# One ratio, one trap energy?

**Lecturer:** Our system is a model interface between silicon dioxide and n-type 4H silicon carbide, probed at one tip position at 300 K. A pulse fills the interface traps. At $t=0$ it ends, the bias then stays constant, and the traps emit electrons without recapture. The capacitance change is linear in the trapped charge. We record $C(t)$ over a full window $0<t<T$ and use

$$a_1=\frac2T\int_0^T C\cos\omega t\,dt,\qquad b_1=\frac2T\int_0^T C\sin\omega t\,dt,\qquad \omega=\frac{2\pi}{T}.$$

Trap energy $E$ is measured downwards from the conduction band edge. With $\Theta$ the temperature, the emission time is

$$\tau(E)=\frac{1}{\nu}\,e^{E/k_B\Theta},$$

with an assumed emission prefactor $\nu$ of 10¹² s⁻¹, the same for all traps.

## Wrong attempt: a single level

**Lecturer:** Your solution goes on the board under the label "wrong". Take us through it.

**Student:** I still think it's right. I write $C(t)=C_0+A e^{-t/\tau}$ with $A\neq0$. The constant integrates to zero against both functions over a full period. The exponential gives

$$a_1=\frac{2A\tau}{T}\,\frac{1-e^{-T/\tau}}{1+\omega^2\tau^2},\qquad b_1=\omega\tau\,a_1 .$$

So $b_1/a_1=2\pi\tau/T$, and both $A$ and $C_0$ have gone. The calculated record for a window $T_L$ of 1 ms has $b_1/a_1=$ 1.72. That makes $\tau=$ 0.273 ms, and

$$E=k_B\Theta\ln(\nu\tau)$$

gives 0.502 eV. **Wrong answer:** all the traps lie at 0.502 eV.

## The symptom

**Lecturer:** Keep the temperature, the bias and the filling pulse, and shorten the window to $T_S=$ 0.1 ms. What ratio does your level predict?

**Student:** The emission time stays the same, so the ratio grows by $T_L/T_S$. It should be 17.2.

**Lecturer:** The record for the short window gives 1.72.

**Student:** Then $\tau$ is 0.0274 ms and the level is at 0.443 eV. Perhaps the short window picks out a second level?

**Lecturer:** You would then need a new level for each new window. The filled traps are the same in both records, but your energy has moved by 59.5 meV. A single exponential can't do that, because its $\tau$ doesn't depend on $T$.

## The faulty line

**Student:** But the integrals are correct. Which line is false?

**Lecturer:** The integrals stand. The faulty line is $C(t)=C_0+A e^{-t/\tau}$. It assumes one emission time before anything has shown that the transient has only one.

**Student:** Surely the ratio still gives some average time, and an average time has an energy.

**Lecturer:** It does give an average. Let us see which one. For several emission times $\tau_j$, write $a_1^{(j)}$ for the cosine coefficient of each exponential. Your own result gives $b_1^{(j)}=\omega\tau_j a_1^{(j)}$. Both coefficients are linear in $C(t)$, so

$$\frac{b_1}{a_1}=\frac{2\pi}{T}\,\frac{\sum_j \tau_j\,a_1^{(j)}}{\sum_j a_1^{(j)}} .$$

The weights $a_1^{(j)}$ contain $T$. When the window changes, the average changes too, even though the traps do not.

The weight $a_1/A$, the cosine coefficient of one exponential per unit of its amplitude, is plotted against trap energy for the windows $T_L=$ 1 ms and $T_S=$ 0.1 ms, with the temperature held at 300 K and $\nu$ at 10¹² s⁻¹. Each window favours a narrow range of energies, and the shorter one favours shallower traps. Your two energies, marked by the vertical lines, move with the peak.

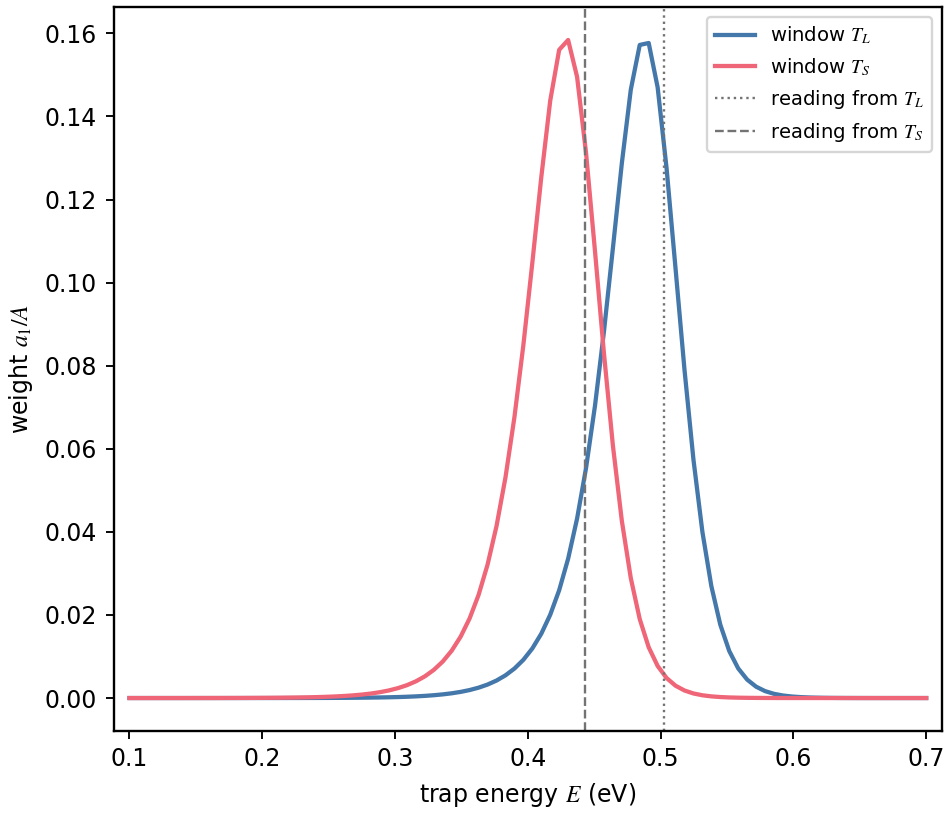

## The mended derivation

**Student:** Then show me a distribution that gives the same ratio in both windows.

**Lecturer:** The records were calculated from one. The model has a uniform trap density between assumed energies $E_a=$ 0.1 eV and $E_b=$ 0.7 eV. Let $h$ be the initial transient amplitude per unit energy, with $h\neq0$. Since $dE=k_B\Theta\,d\tau/\tau$,

$$C(t)-C_0=h\,k_B\Theta\int_{\tau_a}^{\tau_b}e^{-t/\tau}\,\frac{d\tau}{\tau},$$

where $\tau_a=\tau(E_a)$ and $\tau_b=\tau(E_b)$.

**Student:** Can the coefficients be written so that the limit of a wide band is easy to see?

**Lecturer:** Differentiate first. With $s=1/\tau$, the integral over $s$ is elementary:

$$\frac{dC}{dt}=-h\,k_B\Theta\int_{1/\tau_b}^{1/\tau_a}e^{-ts}\,ds=-h\,k_B\Theta\,\frac{e^{-t/\tau_b}-e^{-t/\tau_a}}{t}.$$

Now integrate $a_1$ and $b_1$ by parts. As antiderivatives of $\cos\omega t$ and $\sin\omega t$, take $\sin(\omega t)/\omega$ and $(1-\cos\omega t)/\omega$. Both vanish at $t=0$ and $t=T$, so no boundary terms remain. With $\theta=\omega t$,

$$a_1=\frac{h\,k_B\Theta}{\pi}\int_0^{2\pi}\left(e^{-\theta/\omega\tau_b}-e^{-\theta/\omega\tau_a}\right)\frac{\sin\theta}{\theta}\,d\theta,$$

$$b_1=\frac{h\,k_B\Theta}{\pi}\int_0^{2\pi}\left(e^{-\theta/\omega\tau_b}-e^{-\theta/\omega\tau_a}\right)\frac{1-\cos\theta}{\theta}\,d\theta .$$

**Student:** The window is still there, inside $\omega$.

**Lecturer:** Let the band extend far beyond the window at both ends: $\tau_a/T\to0$ and $\tau_b/T\to\infty$. The bracket tends to 1 for every $\theta>0$, and the factors beside it are bounded, so the limit may be taken under the integral:

$$a_1\to\frac{h\,k_B\Theta}{\pi}\,\mathrm{Si}(2\pi),\qquad \frac{b_1}{a_1}\to\rho=\frac{\gamma+\ln 2\pi-\mathrm{Ci}(2\pi)}{\mathrm{Si}(2\pi)} .$$

Here $\gamma$ is Euler's constant, $\mathrm{Si}(z)=\int_0^z(\sin\theta/\theta)\,d\theta$ and $\mathrm{Ci}(z)=\gamma+\ln z-\int_0^z\frac{1-\cos\theta}{\theta}\,d\theta$. The value is $\rho=$ 1.72.

**Student:** There's no trap energy in $\rho$, and no window either.

**Lecturer:** Put it into your energy formula and you get

$$E_{\text{app}}=k_B\Theta\ln\frac{\nu\rho T}{2\pi}.$$

This energy follows the window. Between $T_S$ and $T_L$ it shifts by $k_B\Theta\ln(T_L/T_S)$, which is 59.5 meV. That is the symptom we saw.

## The size of the error

**Student:** My energy does lie inside the band. How wrong can it be?

**Lecturer:** Compare your level with the model that produced the record, for the window $T_L$:

| Quantity | Single-level reading | Model band |
|---|---:|---:|
| Mean trap energy (eV) | 0.502 | 0.400 |
| Width in energy (eV) | 0 | 0.600 |
| Initial amplitude divided by $h$ (eV) | 0.0865 | 0.600 |

Your mean energy is off by 0.102 eV. The last row comes from solving your formula for $a_1$ for the amplitude. With $r=b_1/a_1$,

$$A=\frac{\pi a_1(1+r^2)}{r\,(1-e^{-2\pi/r})}.$$

This accounts for 14.4 percent of the initial transient amplitude. Since the capacitance change is linear in the trapped charge, the same share holds for the filled traps, when each contributes equally to the capacitance.

**Student:** So the cancellation of the amplitude didn't protect me.

**Lecturer:** It removes one common amplitude. It can't remove the relative amplitudes of different emission times, because those enter the weights in the average.

**Student:** Then two equal ratios prove that the band is uniform?

**Lecturer:** They prove that the transient is not a single exponential. Uniformity is a further premise. If you adopt it, together with a band that extends far beyond the window, the cosine coefficient gives

$$h=\frac{\pi a_1}{k_B\Theta\,\mathrm{Si}(2\pi)},$$

the amplitude per unit energy. The band edges don't appear in this limit, so these two coefficients can't locate them.

**Student:** Then my corrected answer is a signal density under a stated premise, and no trap level.

**Lecturer:** Yes. The relation $b_1/a_1=2\pi\tau/T$ yields an emission time when the transient is a single exponential. For this band, the ratio 1.72 yields a weighted mean time of 0.273 ms that belongs to the window $T_L$.